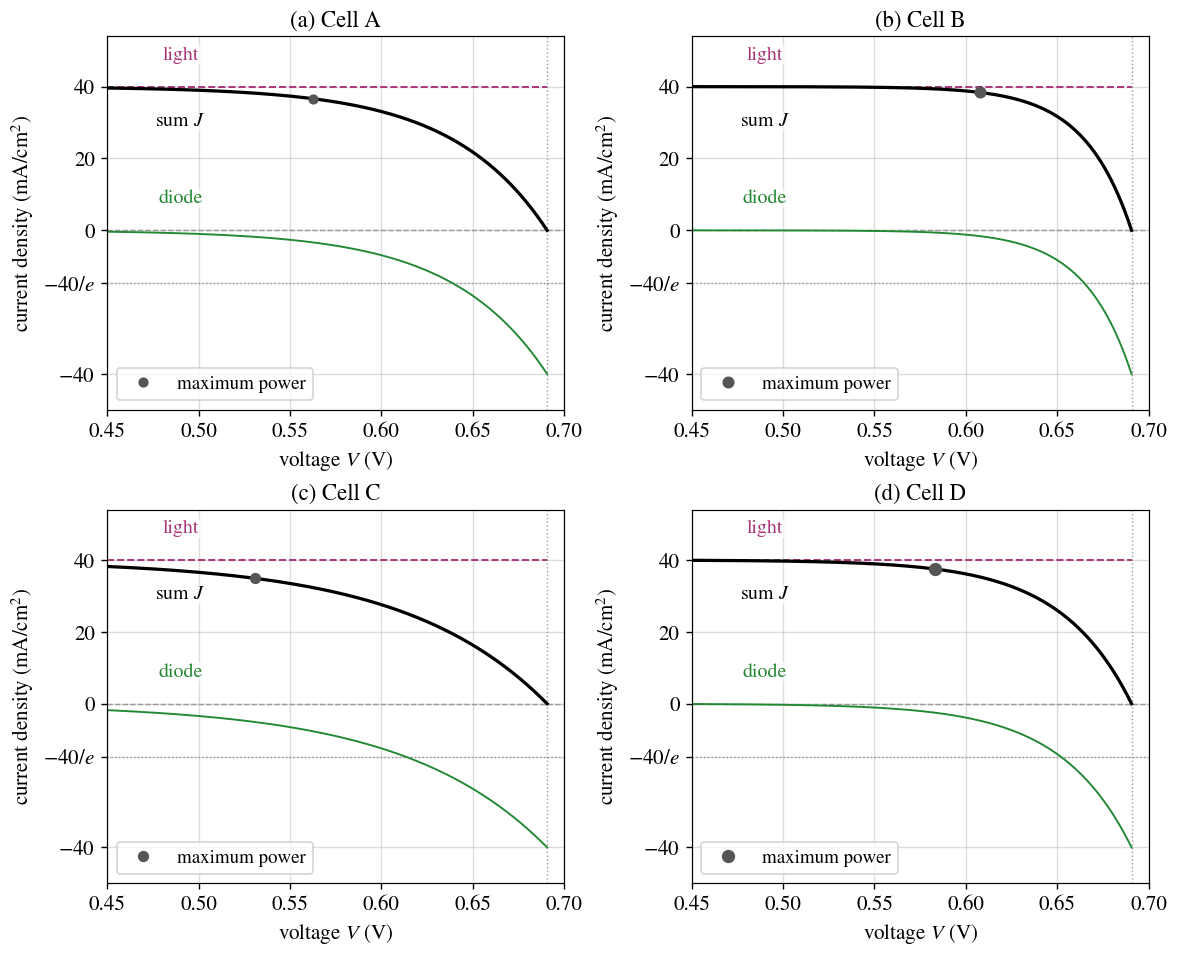

**Goal.** Find the ideality factor $n$, which sets how steeply a cell's internal diode current grows with voltage. These four model cells, calculated at 300 K without resistance losses, share the same light current and open-circuit voltage. Those two values alone cannot reveal $n$; the curve's shape can.

**Read the curve first.** The diode current grows by a factor $e$ for every voltage step of $n \times 0.0259$ V. That step is the horizontal gap between the green curve's crossing of the $-40/e$ line and its lower end. In panel (b), the gap is about $0.691-0.665=0.026$ V, so $n\approx1$. Now read the gap in panel (c) and divide by 0.0259 V.

**Then measure.** Suppose a real cell gives the black curve of panel (c). Series resistance can also round a knee, so the shape needs an independent check. Halve the light, keep the cell at 300 K, and record the open-circuit voltage before and after. No current flows through the external circuit, so series resistance drops no voltage.

**Decide.** If $n$ caused the rounding, the voltage should fall by $\ln2\approx0.69$ times your gap from panel (c). A fall of only 0.018 V would mean $n\approx1$, and resistance would become the suspect.